\section*{Residual risk of a gate that has survived its test pulses}

\textbf{Lecturer:} Here is the problem. A model silicon oxynitride gate has survived $N=$ 200 identical rectangular voltage pulses, each of width $t_p=$ 50 ns. Let $T$ be the total stress time at the pulse voltage until breakdown, counted from the first pulse. For a fresh gate $T$ follows a Weibull law with an assumed scale $\eta=$ 100 $\mu$s and an assumed slope $\beta=$ 1.5. The stress times of successive pulses add. Between pulses there is neither recovery nor further damage.

(a) What is the probability that this gate breaks down within the next $M=$ 100 pulses?

(b) What is the largest number of further pulses for which the risk of breakdown does not exceed $p=$ 1\,\%?

\textbf{Student:} The gate passed its test. Why can't I treat it as new and put $Mt_p$ into the Weibull law?

\textbf{Lecturer:} Because the stress adds, and this gate already carries some. Start from the probability that a fresh gate survives a stress time $t$:
\begin{equation}
S(t)=\Pr(T>t)=\exp\left[-\left(\frac{t}{\eta}\right)^{\beta}\right].
\end{equation}
Surviving $N$ pulses means $T>Nt_p$, and here $Nt_p=$ 10 $\mu$s. Failing in the next $M$ pulses means $Nt_p<T\le (N+M)t_p$, with the upper end at 15 $\mu$s.

\textbf{Student:} Then isn't the answer just $S(Nt_p)-S((N+M)t_p)$? That gives 2.53\,\%.

\textbf{Lecturer:} That is the probability, judged before the first pulse, of surviving $N$ pulses and then failing in the next $M$. We already know that the gate survived, so we divide by the probability of that event:
\begin{equation}
P=\frac{S(Nt_p)-S((N+M)t_p)}{S(Nt_p)}
=1-\frac{S((N+M)t_p)}{S(Nt_p)}.
\end{equation}
Inserting the Weibull law turns the ratio into a difference of exponents:
\begin{equation}
P=1-\exp\left\{-\left(\frac{t_p}{\eta}\right)^{\beta}
\left[(N+M)^{\beta}-N^{\beta}\right]\right\}.
\label{eq:risk}
\end{equation}

\textbf{Student:} Let me put in the numbers. The microseconds cancel in both ratios:
\begin{align}
\left(\frac{Nt_p}{\eta}\right)^{\beta}
&=\left(\frac{10\ \mu\mathrm{s}}{100\ \mu\mathrm{s}}\right)^{1.5}=0.0316,\\
\left(\frac{(N+M)t_p}{\eta}\right)^{\beta}
&=\left(\frac{15\ \mu\mathrm{s}}{100\ \mu\mathrm{s}}\right)^{1.5}=0.0581.
\end{align}
The difference is 0.0265, so $P=$ 2.61\,\%. But why not raise the survival probability of one pulse to the power $M$? That would be $\exp[-M(t_p/\eta)^\beta]$.

\textbf{Lecturer:} That product describes a gate that recovers fully before every pulse. It would give a risk of 0.112\,\%. Under our premises, the pulse that follows $k$ survived pulses has the survival probability
\begin{equation}
s_k=\exp\left\{-\left(\frac{t_p}{\eta}\right)^{\beta}
\left[(k+1)^{\beta}-k^{\beta}\right]\right\}.
\end{equation}
Multiply these factors from $k=N$ to $k=N+M-1$. The intermediate powers cancel in the exponent, and you recover $1-P$ from Eq.~\eqref{eq:risk}.

\textbf{Student:} Surely a gate that has proved itself is at least safer than a new one?

\textbf{Lecturer:} That depends on $\beta$. Write the bracket as an integral and shift its variable:
\begin{equation}
(N+M)^{\beta}-N^{\beta}
=\int_{N}^{N+M}\beta x^{\beta-1}\,dx
=\int_{0}^{M}\beta (x+N)^{\beta-1}\,dx.
\end{equation}
For a new gate, $N=0$ and the integral is $M^\beta$. If $\beta>1$, the integrand grows with $N$, so each survived pulse raises the risk over the next $M$. If $\beta=1$, the past drops out. If $0<\beta<1$, survival lowers the risk. With our slope, a new gate would have a risk of 1.11\,\% over 100 pulses, less than the 2.61\,\% of the tested gate.

\textbf{Student:} So the test has used up some of the life. For part (b) I set $P\le p$ and take logarithms:
\begin{equation}
(N+M)^{\beta}\le N^{\beta}-\left(\frac{\eta}{t_p}\right)^{\beta}\ln(1-p).
\end{equation}
The logarithm is negative, so the right-hand side exceeds $N^\beta$. Solving for $M$ gives
\begin{equation}
M\le\left[N^{\beta}-\left(\frac{\eta}{t_p}\right)^{\beta}\ln(1-p)\right]^{1/\beta}-N
=40.4.
\end{equation}
Can I round that to the nearest whole number?

\textbf{Lecturer:} Round down, because $P$ increases with $M$. The limit is 40 further pulses. Check both sides: 40 pulses carry a risk of 0.990\,\%, and 41 pulses carry 1.02\,\%, which is above the limit.

The risk of breakdown within the next $M$ pulses is plotted against $M$ for the gate that has survived 200 pulses, for a new gate, and for a gate that recovers fully before every pulse, all with $t_p=$ 50 ns, $\eta=$ 100 $\mu$s and $\beta=$ 1.5. The tested gate reaches the limit of 1\,\% first, just beyond 40 pulses. The new gate gets there much later, and the recovering gate stays far below the limit over the whole range shown.

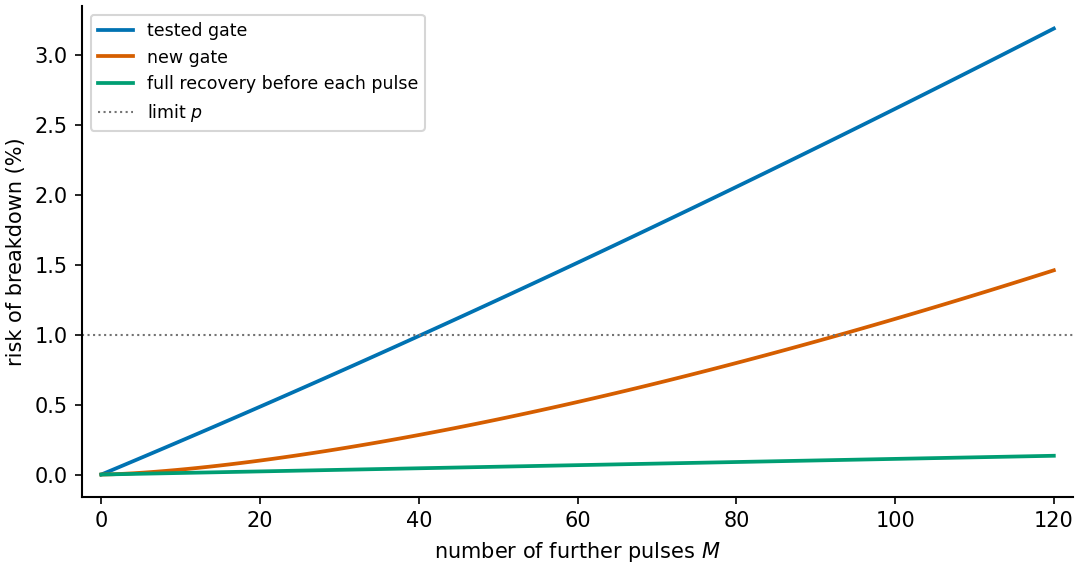

\textbf{Student:} Then for this model gate the answers are (a) $P=$ 2.61\,\% for the next 100 pulses, and (b) at most 40 further pulses, or 2 $\mu$s of added stress time.